# Field dissociation of ion pairs: the second Wien effect

**Conventions.** SI units. Cation charge $+ze$, anion charge $-ze$, $z>0$. The solvent is a continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ at temperature $T$. The uniform field has magnitude $E\ge 0$. The vector $\mathbf r$ runs from anion to cation, $\theta$ is its angle to the field, and $\mu=1+\cos\theta$, so $0\le\mu\le2$. The ions diffuse with constants $D_+$ and $D_-$, and $D=D_++D_-$. Ionic atmospheres and hydrodynamic coupling are left out. The contact distance $a$ is taken small against both lengths defined in Problem 1 (point-pair limit).

## Problem 1. The pair equation

Find the steady equation for the pair density $f(\mathbf r)$, the joint density of cations and anions at separation $\mathbf r$ in a uniform solution.

**Solution.** The pair energy is the Coulomb energy plus the energy in the field, $-zeE\,r\cos\theta$. In units of $kT$,

$$w=-\frac{l}{r}-2\beta r\cos\theta,\qquad l=\frac{z^2e^2}{4\pi\varepsilon kT},\qquad \beta=\frac{zeE}{2kT}.$$

Both $l$ and $1/\beta$ are lengths. By the Einstein relation each ion drifts with mobility $D_\pm/kT$ under its force. The forces $-kT\,\nabla w$ on the cation and $+kT\,\nabla w$ on the anion both contribute to the relative motion, so the relative flux is

$$\mathbf J=-D(\nabla f+f\,\nabla w).$$

For $r>0$ both $1/r$ and $r\cos\theta$ are harmonic, so $\nabla^2w=0$. Then $\nabla\cdot\mathbf J=0$ becomes

$$\nabla^2f+\frac{l}{r^2}\frac{\partial f}{\partial r}-2\beta\frac{\partial f}{\partial x}=0,\tag{1}$$

with $x=r\cos\theta$ the coordinate along the field.

## Problem 2. Association does not feel the field

Free cations and free anions each have number density $n$. Find the rate at which they associate when no bound pairs are present.

**Solution.** Far away $f\to n^2$. The constant $f=n^2$ satisfies (1) at every $r>0$, for any $E$. It stays finite at the origin, where a population of bound pairs would make $f$ grow as $e^{l/r}$. It therefore describes association alone. Its radial flux is

$$J_r=-Dn^2\left(\frac{l}{r^2}-2\beta\cos\theta\right).$$

The cosine integrates to zero over a sphere. The inward flow is

$$4\pi Dl\,n^2=k_an^2,\qquad k_a=4\pi Dl.$$

The field has dropped out: the recombination constant is the same with and without it.

## Problem 3. Dissociation without a field

Find the solution of (1) for $E=0$ that behaves as $e^{l/r}$ at the origin and vanishes at infinity. Find its outward flow.

**Solution.** Try $f_0=e^{l/r}-1$. Then

$$f_0'+\frac{l}{r^2}f_0=-\frac{l}{r^2}e^{l/r}+\frac{l}{r^2}\left(e^{l/r}-1\right)=-\frac{l}{r^2}.$$

Hence $J_r=Dl/r^2$, whose divergence is zero, and the outward flow is $4\pi Dl$.

For the next step, write the same function as an integral:

$$f_0=\frac1r\int_0^l e^{(l-s)/r}\,ds.$$

## Problem 4. Dissociation in a field

Extend this integral to $E>0$.

**Solution.** Put

$$f=\frac{e^{-\beta r(2-\mu)}}{r}\,\psi(r,\mu).$$

With $\Lambda=\partial_\mu\,\mu(2-\mu)\,\partial_\mu$, the angular part of $r^2\nabla^2$, equation (1) turns into

$$\psi_{rr}-2\beta\psi_r+\frac{\Lambda\psi}{r^2}+\frac{l}{r^2}\left[\psi_r-\frac{\psi}{r}-\beta(2-\mu)\psi\right]=0.\tag{2}$$

Try

$$\psi=\int_0^l e^{(l-s)/r}\,G(s,\mu)\,ds .$$

Inserting it in (2) gives

$$\int_0^l e^{(l-s)/r}\left[-\frac{s(l-s)}{r^4}G+\frac{l-2s}{r^3}G+\frac{\Lambda G+\beta(l\mu-2s)G}{r^2}\right]ds=0.$$

Since $\partial_s e^{(l-s)/r}=-e^{(l-s)/r}/r$, each power of $1/r$ can be traded for a derivative in $s$. One integration by parts of the first term gives

$$-\frac1{r^3}\int_0^l e^{(l-s)/r}\left[(l-2s)G+s(l-s)G_s\right]ds .$$

The boundary terms vanish because $s(l-s)=0$ at both ends. The part with $l-2s$ cancels the second term above. A second integration by parts brings the rest to order $1/r^2$. Equation (2) therefore holds if

$$\partial_s\left[s(l-s)G_s\right]-\Lambda G=\beta(l\mu-2s)G.\tag{3}$$

Let $G=g(y)$ with $y=s\mu$. Then

$$\partial_s[s(l-s)G_s]=-yg'+(l-s)\mu\,(yg')',\qquad \Lambda G=-yg'+(2-\mu)s\,(yg')'.$$

Their difference is $(l\mu-2s)(yg')'$, and (3) reduces to

$$(yg')'=\beta g.$$

The solution that is regular at $y=0$ with $g(0)=1$ is $g=I_0(2\sqrt{\beta y})$, where $I_\nu$ is the modified Bessel function. The result is

$$f_d=\frac{e^{-\beta r(1-\cos\theta)}}{r}\int_0^l e^{(l-s)/r}\,I_0\!\left(2\sqrt{\beta s(1+\cos\theta)}\right)ds.\tag{4}$$

For $\beta=0$ it returns $f_0$.

## Problem 5. The outward flow

Check the behaviour of (4) at both ends and find its total flow $\Phi$.

**Solution.** *Near the origin.* With $s=rt$,

$$f_d\,e^{-l/r}=e^{-\beta r(2-\mu)}\int_0^{l/r}e^{-t}I_0\!\left(2\sqrt{\beta r\mu t}\right)dt\;\to\;1\qquad(r\to0).$$

The inner form is $e^{l/r}$ in every direction, with the same amplitude as at zero field.

*Far away.* Equation (4) tends to

$$f_d\simeq\frac{e^{-\beta r(2-\mu)}}{r}A(\mu),\qquad A(\mu)=\int_0^lI_0\!\left(2\sqrt{\beta s\mu}\right)ds,$$

which vanishes at infinity. To leading order in $1/r$ the radial flux is

$$J_r\simeq D\left[\beta(2-\mu)+2\beta(\mu-1)\right]f_d=D\beta\mu f_d.$$

The flow through a sphere of radius $r$ is

$$\Phi=2\pi r^2\int_0^2J_r\,d\mu\simeq2\pi rD\beta\int_0^2\mu A(\mu)\,e^{-\beta r(2-\mu)}d\mu.$$

As $r\to\infty$ the exponential confines the integral to $\mu=2$, the direction in which the field carries the cation away from the anion. There it contributes $1/(\beta r)$, so

$$\Phi=4\pi D\,A(2).$$

Because the flux is free of divergence, this flow holds for every sphere around the origin. Set $b=\beta l$ and $t=\sqrt{8\beta s}$, and use $\int tI_0\,dt=tI_1$:

$$A(2)=\frac1{4\beta}\int_0^{\sqrt{8b}}tI_0(t)\,dt=\frac{\sqrt{8b}\,I_1(\sqrt{8b})}{4\beta}=l\,F(b),$$

$$F(b)=\frac{I_1(\sqrt{8b})}{\sqrt{2b}}.$$

Thus $\Phi=4\pi Dl\,F(b)$, which is $F(b)$ times the flow at zero field.

## Problem 6. The dissociation constant

Let $N$ be the number density of bound pairs and $K=n^2/N$. Find $K(E)/K(0)$ and its expansion for small $b$.

**Solution.** Equation (1) is linear, so the steady state is the sum

$$f=n^2+Cf_d .$$

The net flow must vanish:

$$-4\pi Dl\,n^2+C\,4\pi Dl\,F(b)=0,\qquad C=\frac{n^2}{F(b)}.$$

For $E=0$ this gives $f=n^2e^{l/r}$, the Boltzmann distribution.

Count as bound the pairs with $a<r<r_0$, where $r_0$ is also small against $l$ and $1/\beta$. By the inner limit of Problem 5,

$$N=Cv,\qquad v=4\pi\int_a^{r_0}e^{l/r}r^2\,dr,$$

and $v$ does not depend on the field. Therefore $K=F(b)/v$. Since $F(0)=1$,

$$\boxed{\frac{K(E)}{K(0)}=\frac{I_1(\sqrt{8b})}{\sqrt{2b}},\qquad b=\beta l=\frac{z^3e^3E}{8\pi\varepsilon k^2T^2}}$$

In terms of rates, $k_an^2=k_dN$ with $k_a=4\pi Dl$ and $k_d=k_aF(b)/v$. The whole field dependence sits in the dissociation constant $k_d$.

The power series of $I_1$ gives

$$F(b)=\sum_{m=0}^\infty\frac{(2b)^m}{m!\,(m+1)!}=1+b+\frac{b^2}{3}+\frac{b^3}{18}+\dots$$

The leading change is linear in the field magnitude. Reversing the field leaves $K$ unchanged, so for a signed field component $E$ stands for its absolute value.

The expansion of $F(b)$ for small $b$ is compared here with the full Bessel formula: $K(E)/K(0)$ is plotted against $b$, the only parameter on which it depends, together with the series cut after the linear and after the quadratic term. The three curves start out together. As $b$ grows, the full result rises above both cut series, and the quadratic term keeps the series close to it over a wider range.

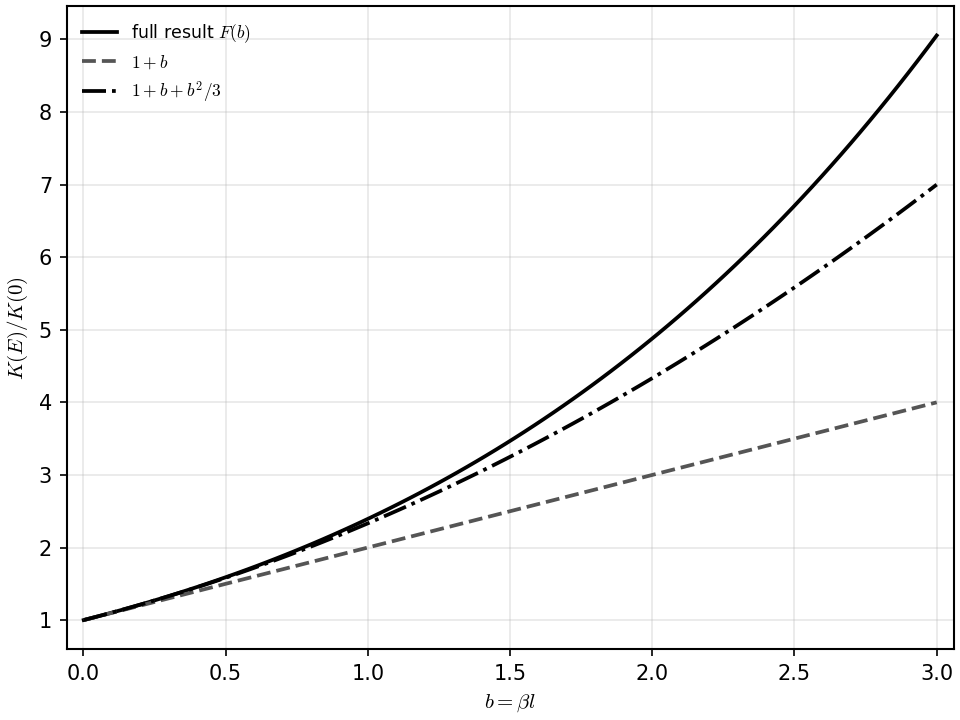

## Problem 7. From dissociation to conductance

A symmetric electrolyte of total concentration $c$ has degree of dissociation $\alpha$. Activity coefficients are set to one, and the mobilities of the free ions are held constant. Bound pairs are neutral and carry no steady current. Find the relative rise of the conductivity $\sigma$ at fixed $c$ and $T$.

**Solution.** Under these premises $\sigma\propto c\alpha$. With $K$ now in the same concentration unit as $c$, mass action reads

$$K=\frac{c\alpha^2}{1-\alpha},\qquad \alpha=\frac{\sqrt{q^2+4q}-q}{2},\qquad q=\frac Kc.$$

Take the logarithm of the first relation and differentiate:

$$d\ln K=\left(2+\frac{\alpha}{1-\alpha}\right)d\ln\alpha=\frac{2-\alpha}{1-\alpha}\,d\ln\alpha.$$

Since $\ln F=b+O(b^2)$,

$$\frac{\Delta\sigma}{\sigma}=\frac{1-\alpha_0}{2-\alpha_0}\,b+O(b^2),$$

where $\alpha_0$ is the degree of dissociation at zero field.

For a weak electrolyte, $\alpha_0\to0$, the prefactor tends to $1/2$. In that limit $\alpha\propto\sqrt K$ at fixed $c$, so

$$\frac{\Delta\sigma}{\sigma}=\sqrt{F(b)}-1=\frac b2+\frac{b^2}{24}+\dots$$

For $\alpha_0\to1$ the prefactor tends to zero, because no pairs are left to dissociate. At any field $\alpha\le1$ bounds the rise:

$$\frac{\Delta\sigma}{\sigma}\le\frac1{\alpha_0}-1.$$

## Problem 8. MgSO₄ ion pairs in water

Consider

$$\mathrm{MgSO_4}\rightleftharpoons\mathrm{Mg^{2+}}+\mathrm{SO_4^{2-}},\qquad z=2,$$

at 298 K and total concentration 1 mol m⁻³. The model solution has an assumed relative permittivity of 78 and an assumed zero-field dissociation constant of 5 mol m⁻³. A field of 2 × 10⁶ V m⁻¹ is applied.

(a) Find $b$ and $K(E)/K(0)$.
(b) Find the relative rise of the conductivity.
(c) Find the field that doubles $K$, and the conductivity rise there.

**Solution.** (a) The two lengths are $l=$ 2.88 nm and $1/\beta=$ 12.8 nm. Their ratio is

$b=\beta l=$ 0.224.

The Bessel formula gives $K(E)/K(0)=$ 1.241. The series through $b^2$ gives 1.241.

The factor $z^3$ matters here: for a pair with $z=1$ in the same solvent and field, $b$ is eight times smaller.

(b) At zero field mass action gives $\alpha_0=$ 0.854. With $K$ raised by the factor from (a) it gives $\alpha=$ 0.876. The conductivity rises by

$\alpha/\alpha_0-1=$ 2.60 percent.

The linear formula with the prefactor $(1-\alpha_0)/(2-\alpha_0)$ gives 2.85 percent. The weak-electrolyte value $b/2$ would be 11.2 percent, which is 4.3 times the rise found from mass action. More than half of the salt is already dissociated in this model, so the limit $\alpha_0\to0$ does not apply.

(c) The equation $F(b)=2$ has the root $b=$ 0.773. Since $b\propto E$, the field is 6.90 × 10⁶ V m⁻¹. Doubling $K$ gives $\alpha=$ 0.916 and a conductivity rise of 7.26 percent. The bound $1/\alpha_0-1$ is 17.1 percent.

| Field (V m⁻¹) | $b$ | $K(E)/K(0)$ | $\alpha$ | $\Delta\sigma/\sigma$ (percent) |
|---|---|---|---|---|
| 0 | 0 | 1 | 0.854 | 0 |
| 2 × 10⁶ | 0.224 | 1.24 | 0.876 | 2.60 |
| 6.90 × 10⁶ | 0.773 | 2 | 0.916 | 7.26 |

These values belong to the model: point pairs in a continuum, no ionic atmosphere, unit activity coefficients, constant mobilities, and the assumed permittivity and dissociation constant.